\section{Electrode parameters from the falling branch of iodate reduction}

\subsection*{Problem}

Iodate, an anion of charge number $z=-1$, is reduced at a planar electrode in a dilute 1:1 alkali hydroxide solution of concentration $c=5\ \mathrm{mol\,m^{-3}}$ at $T=298\ \mathrm{K}$. The solvent is modelled with an assumed relative permittivity $\varepsilon_r=80$. Cathodic currents are negative, and $E$ is measured against a fixed reference electrode. The readings below were made for this exercise and rounded as data are. They are free of ohmic drop and of mass-transport limitation.

\begin{center}
\begin{tabular}{lcc}
Point & $E/\mathrm{V}$ & $|j|/(\mathrm{A\,m^{-2}})$\\ \hline
Local maximum of $|j|$ & $-0.210$ & $3.70$\\
Local minimum of $|j|$ & $-0.590$ & $0.200$\\
Reserved reading & $-0.800$ & $0.600$
\end{tabular}
\end{center}

The standard uncertainties are $s_E=5\ \mathrm{mV}$ for the potential of each extremum and $s_j=3\,\%$ for each current, all independent. The potential of the reserved reading is taken as set without error. Infer the transfer coefficient $\alpha$, the Helmholtz capacitance $C_H$, the potential of zero charge $E_z$ and the current magnitude $j_z$ at $E_z$. Then test them on the reserved reading.

\subsection*{Model}

Let $f=F/RT$, and let $\phi_2$ be the potential at the outer Helmholtz plane relative to the bulk solution. The reduction is irreversible and first order in iodate, which reacts at this plane. There is no specific adsorption, $\alpha$ and $C_H$ are constant, and iodate is too dilute to enter the screening. The Frumkin rate is then
\begin{equation}
\ln\frac{|j|}{j_z}=-f\left[\alpha(E-E_z)+(z-\alpha)\phi_2\right].
\label{eq:rate}
\end{equation}
Equating the charge on the Helmholtz capacitor to the Gouy--Chapman charge gives
\begin{equation}
E-E_z=\phi_2+\frac{2C_0}{fC_H}\sinh\frac{f\phi_2}{2},
\qquad C_0=\frac{\varepsilon_r\varepsilon_0}{\lambda_D}
=\sqrt{\frac{2F^2c\,\varepsilon_r\varepsilon_0}{RT}} .
\label{eq:charge}
\end{equation}
With $C_d=C_0\cosh(f\phi_2/2)$, differentiation yields $d\phi_2/dE=C_H/(C_H+C_d)$ and
\begin{equation}
\frac{d\ln|j|}{dE}=-f\left[\alpha-(\alpha+|z|)\frac{C_H}{C_H+C_d}\right].
\label{eq:slope}
\end{equation}
Since $j=-|j|$, the differential resistance is negative where this slope is positive, that is, where
\begin{equation}
\frac{C_d}{C_H}<\frac{|z|}{\alpha}.
\label{eq:ndr}
\end{equation}
$C_d$ is least at $\phi_2=0$ and grows with $|\phi_2|$. A falling branch therefore exists if $C_0/C_H<|z|/\alpha$, and it is bounded by $\phi_2=\pm\phi_m$, where $C_d=|z|C_H/\alpha$. As $E$ is made more negative, $|j|$ passes its maximum at $+\phi_m$ and its minimum at $-\phi_m$.

\subsection*{Inversion}

Both $E-E_z$ and $\ln(|j|/j_z)$ are odd in $\phi_2$. Hence
\begin{equation}
E_z=\tfrac12(E_{\max}+E_{\min}),\qquad j_z=\sqrt{|j|_{\max}|j|_{\min}} .
\end{equation}
Define $u=f\phi_m/2$, $\Delta=E_{\max}-E_{\min}$ and $L=\ln(|j|_{\max}/|j|_{\min})$. Equations \eqref{eq:rate} and \eqref{eq:charge} give
\begin{equation}
f\Delta=4u+\frac{4C_0}{C_H}\sinh u,\qquad
L=-\alpha f\Delta+4(\alpha+|z|)u .
\end{equation}
At the extrema $\alpha C_0/C_H=|z|/\cosh u$, so $\alpha$ and $C_H$ cancel from $L$:
\begin{equation}
L=4|z|\,(u-\tanh u).
\label{eq:L}
\end{equation}
The right side increases from zero without bound for $u>0$, so the current ratio fixes a single $u$. With $d=f\Delta/4-u$, the separation then gives
\begin{equation}
\alpha=\frac{|z|\tanh u}{d},\qquad C_H=\frac{C_0\sinh u}{d}.
\label{eq:inv}
\end{equation}

The data give $L=2.92$, $u=1.66$ and $d=2.04$. With $C_0=0.163\ \mathrm{F\,m^{-2}}$, the estimates are $\alpha=0.456$ and $C_H=0.203\ \mathrm{F\,m^{-2}}$, together with $E_z=-0.400\ \mathrm{V}$ and $j_z=0.860\ \mathrm{A\,m^{-2}}$.

\subsection*{Propagation of errors}

Differentiating \eqref{eq:L} gives $dL=4|z|\tanh^2u\,du$. From \eqref{eq:inv}, at fixed $T$,
\begin{align}
d\ln\alpha&=\left(\frac{2}{\sinh 2u}+\frac1d\right)du-\frac{f\,d\Delta}{4d},\\
d\ln C_H&=\left(\coth u+\frac1d\right)du-\frac{f\,d\Delta}{4d}+\frac12\,d\ln(\varepsilon_r c).
\end{align}
The standard uncertainties of the combined data are $\sigma_L=\sqrt2\,s_j$ and $\sigma_\Delta=\sqrt2\,s_E$, so $\sigma_u=\sigma_L/(4|z|\tanh^2u)=0.012$. Adding the independent terms in quadrature, with $\varepsilon_r$ and $c$ fixed, gives
\begin{equation}
\alpha=0.456\pm0.016,\qquad
C_H=(0.203\pm0.008)\ \mathrm{F\,m^{-2}} .
\end{equation}
In both results the potential readings contribute more than the currents. The potential error cancels from the ratio $C_H/\alpha=C_0\cosh u/|z|$, whose relative uncertainty is $\tanh u\,\sigma_u$, or $1.1\,\%$. An error in $\varepsilon_r$ leaves $\alpha$ unchanged and enters $C_H$ with half its relative size.

\subsection*{Test on the reserved reading}

Solving \eqref{eq:charge} at $E=-0.800\ \mathrm{V}$ gives $\phi_2=-132\ \mathrm{mV}$, and \eqref{eq:rate} then predicts $|j|=0.591\ \mathrm{A\,m^{-2}}$. This differs from the reading by less than the standard uncertainty of that reading. The inferred ratios $C_0/C_H=0.805$ and $|z|/\alpha=2.19$ satisfy the condition for a falling branch.

The three readings are compared with the current magnitude that \eqref{eq:rate} and \eqref{eq:charge} give for the inferred parameters, at $c=5\ \mathrm{mol\,m^{-3}}$ and $T=298\ \mathrm{K}$. The curve passes through the two extrema because they fixed its parameters. The reserved reading, which played no part in the inversion, lies close to the curve where $|j|$ rises again beyond the minimum.

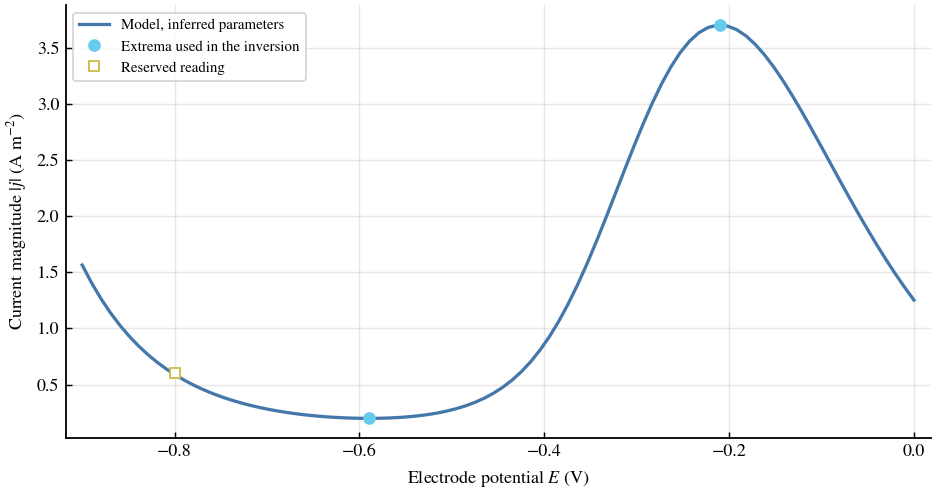

